Van der Waals coexistence equations of a binary system

Two phases of a binary system in equilibrium have two boundaries: the compositions x_a and x_b at which they coexist. This page derives how these compositions move with temperature and pressure, and from that the slopes of both boundaries in the T–x and p–x diagrams.

1. Premises and notation

• The system has components 1 and 2. The variable x is the mole fraction of component 2.
• Phases a and b are homogeneous and share one temperature T and one pressure p. Interface energies and external fields are left out of the Gibbs energy.
• Each phase has a molar Gibbs energy g(T, p, x), twice continuously differentiable for 0 < x < 1.
• The molar entropy is S = −∂g/∂T and the molar volume is V = ∂g/∂p, both at fixed x.
• A prime means ∂/∂x at fixed T and p. The subscript a means "phase a, taken at x_a", and b likewise. Thus g_a″ is the curvature of the Gibbs curve of phase a at x_a.
• Both coexisting compositions lie strictly between 0 and 1, and g_a″ > 0 and g_b″ > 0.

2. Chemical potentials from the molar Gibbs energy

A phase with amounts n₁ and n₂ has the total Gibbs energy (n₁ + n₂) g(T, p, x), where x = n₂/(n₁ + n₂). The composition responds to the amounts as

∂x/∂n₁ = −x/(n₁ + n₂),  ∂x/∂n₂ = (1 − x)/(n₁ + n₂).

Differentiating the total with respect to n₁ and n₂ gives

μ₁ = g − x g′,  μ₂ = g + (1 − x) g′.  (1)

Subtraction gives μ₂ − μ₁ = g′.

3. Conditions of coexistence

At fixed T, p and total amounts, equilibrium minimises the Gibbs energy. Moving dn_i of component i from a to b changes it by (μ_i,b − μ_i,a) dn_i. Since both phases contain both components, dn_i can have either sign, so the bracket must vanish for i = 1 and i = 2. With (1), this is equivalent to

g_a′ = g_b′,  (2)
g_a − x_a g_a′ = g_b − x_b g_b′.  (3)

Geometrically, the two Gibbs curves have a common tangent: (2) equates the slopes and (3) equates the intercepts at x = 0.

These are two equations for the four variables T, p, x_a, x_b. To see that T and p can serve as the free ones, differentiate the differences μ₁,a − μ₁,b and μ₂,a − μ₂,b with respect to x_a and x_b. From (1), μ₁′ = −x g″ and μ₂′ = (1 − x) g″, so the matrix of derivatives is

[ −x_a g_a″    x_b g_b″ ]
[ (1 − x_a) g_a″    −(1 − x_b) g_b″ ]

Its determinant is g_a″ g_b″ (x_a − x_b). For x_a ≠ x_b it is nonzero, and the implicit function theorem gives differentiable functions x_a(T, p) and x_b(T, p). The two degrees of freedom are those of the phase rule, 2 − 2 + 2 = 2.

4. Differentiating along coexistence

Follow a differentiable path of coexistence states. In each phase

dg = −S dT + V dp + g′ dx.

Hence

d(g − x g′) = −S dT + V dp + g′ dx − g′ dx − x dg′ = −S dT + V dp − x dg′.  (4)

By (2), g′ is the same in both phases all along the path, so dg′ has one common value. Call it D. By (3), expression (4) has the same value in both phases:

−S_a dT + V_a dp − x_a D = −S_b dT + V_b dp − x_b D.

Collecting D on the left gives

(x_b − x_a) D = (V_b − V_a) dp − (S_b − S_a) dT.  (5)

Now write D with the variables of phase a. Since mixed second derivatives commute, ∂g′/∂T = −S′ and ∂g′/∂p = V′, so

D = g_a″ dx_a − S_a′ dT + V_a′ dp.  (6)

Inserting (6) into (5) and moving the dT and dp terms to the right yields the first coexistence equation:

(x_b − x_a) g_a″ dx_a = v_ba dp − s_ba dT,  (7)

s_ba = S_b − S_a − (x_b − x_a) S_a′,
v_ba = V_b − V_a − (x_b − x_a) V_a′.

The premises treat a and b alike, so exchanging the labels gives the second one:

(x_a − x_b) g_b″ dx_b = v_ab dp − s_ab dT,  (8)

s_ab = S_a − S_b − (x_a − x_b) S_b′,
v_ab = V_a − V_b − (x_a − x_b) V_b′.

5. What s_ba means

The quantity S_a + (x_b − x_a) S_a′ is the height, at x_b, of the tangent drawn to the entropy curve of phase a at x_a. So s_ba is the entropy of b measured from that tangent. It is the entropy change per mole of b formed, at composition x_b, out of so large a reservoir of a that x_a stays fixed.

The same construction for the Gibbs energy gives g_b − g_a − (x_b − x_a) g_a′, which is zero by (2) and (3). With the molar enthalpy H = g + TS, it follows that

T s_ba = h_ba,  h_ba = H_b − H_a − (x_b − x_a) H_a′.  (9)

Exchanging labels gives T s_ab = h_ab.

6. Slopes of the boundaries

Let x_a ≠ x_b. Set dp = 0 for the T–x diagram and dT = 0 for the p–x diagram. Where the denominators are nonzero, (7) and (8) give

(dT/dx_a) at fixed p = −(x_b − x_a) g_a″ / s_ba
(dT/dx_b) at fixed p = −(x_a − x_b) g_b″ / s_ab
(dp/dx_a) at fixed T = (x_b − x_a) g_a″ / v_ba
(dp/dx_b) at fixed T = (x_a − x_b) g_b″ / v_ab  (10)

7. Numerical illustration: a model Cu–Ni lens

Take a model alloy with component 1 labelled Cu and component 2 labelled Ni. Phase a is the solid and phase b the liquid, and both are assumed to be ideal solutions. The parameters below are assumed, so the results belong to the model.

• Melting temperatures at a reference pressure p₀: T₁ = 1350 K and T₂ = 1750 K (assumed).
• Entropies of fusion, independent of T and p: Δs₁ = 9.5 J/(mol K) and Δs₂ = 10 J/(mol K) (assumed).
• Volumes of fusion, independent of T and p: Δv₁ = 0.35 cm³/mol and Δv₂ = 0.40 cm³/mol (assumed).

The Gibbs energy of fusion of pure component i is then

Δg_i = Δs_i (T_i − T) + Δv_i (p − p₀).

Measure both phases from the pure solids, which means subtracting the same function, linear in x, from both molar Gibbs energies. This shifts each chemical potential equally in both phases and leaves g″ unchanged. It also leaves s_ba and v_ba unchanged, because a linear function coincides with its own tangent. The model reads

g_a = RT [(1 − x) ln(1 − x) + x ln x],
g_b = (1 − x) Δg₁ + x Δg₂ + RT [(1 − x) ln(1 − x) + x ln x].

Compositions. Equal chemical potentials require

RT ln(1 − x_a) = Δg₁ + RT ln(1 − x_b),
RT ln x_a = Δg₂ + RT ln x_b.

With K_i = exp(Δg_i/(RT)), these become 1 − x_a = K₁(1 − x_b) and x_a = K₂ x_b. Adding them and solving for x_b gives

x_b = (1 − K₁)/(K₂ − K₁),  x_a = K₂ x_b.

At T = 1500 K and p = p₀, K₁ = 0.892 and K₂ = 1.22. The liquid has x_b = 0.327 and the solid x_a = 0.400.

Ingredients of the slopes. Differentiating twice gives g″ = RT/[x(1 − x)] in each phase. At p₀ the enthalpies are H_a = 0 and H_b = (1 − x) Δs₁T₁ + x Δs₂T₂, so (9) yields

s_ba = [(1 − x_b) Δs₁T₁ + x_b Δs₂T₂]/T = 9.57 J/(mol K),
s_ab = −[(1 − x_a) Δs₁T₁ + x_a Δs₂T₂]/T = −9.80 J/(mol K).

The volumes are V_a = 0 and V_b = (1 − x) Δv₁ + x Δv₂, hence

v_ba = (1 − x_b) Δv₁ + x_b Δv₂ = 0.366 cm³/mol,
v_ab = −[(1 − x_a) Δv₁ + x_a Δv₂] = −0.370 cm³/mol.

Slopes. Equations (10) give, per unit mole fraction:

Solidus (x_a): dT/dx_a = 394 K, dp/dx_a = −10.3 GPa
Liquidus (x_b): dT/dx_b = 420 K, dp/dx_b = −11.1 GPa

Check. Evaluating the closed formula for x_a at 1 K below and above T, with p = p₀, and dividing the temperature difference by the composition difference gives 394 K, in agreement with the solidus slope.

The liquidus lies above the solidus at every composition between the pure components, and the two meet at the melting temperatures T₁ and T₂. Both boundaries are drawn for the model at p = p₀, with the entropies of fusion assumed above. The horizontal line at 1500 K cuts them at x_b = 0.327 and x_a = 0.400, the points at which the slopes were evaluated.

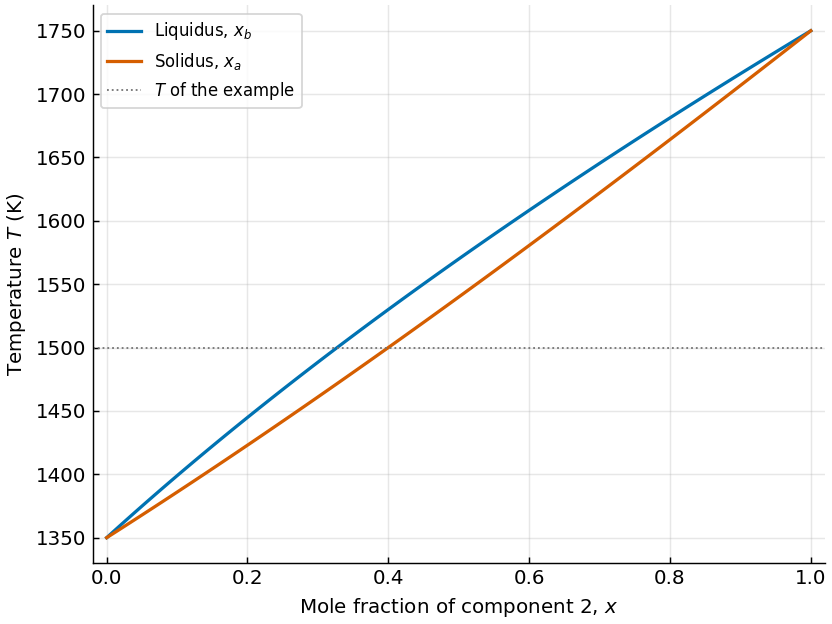

Both boundaries rise with x in the T–x diagram and fall with x in the p–x diagram. At fixed temperature, raising the pressure therefore moves both coexisting compositions of the model towards component 1.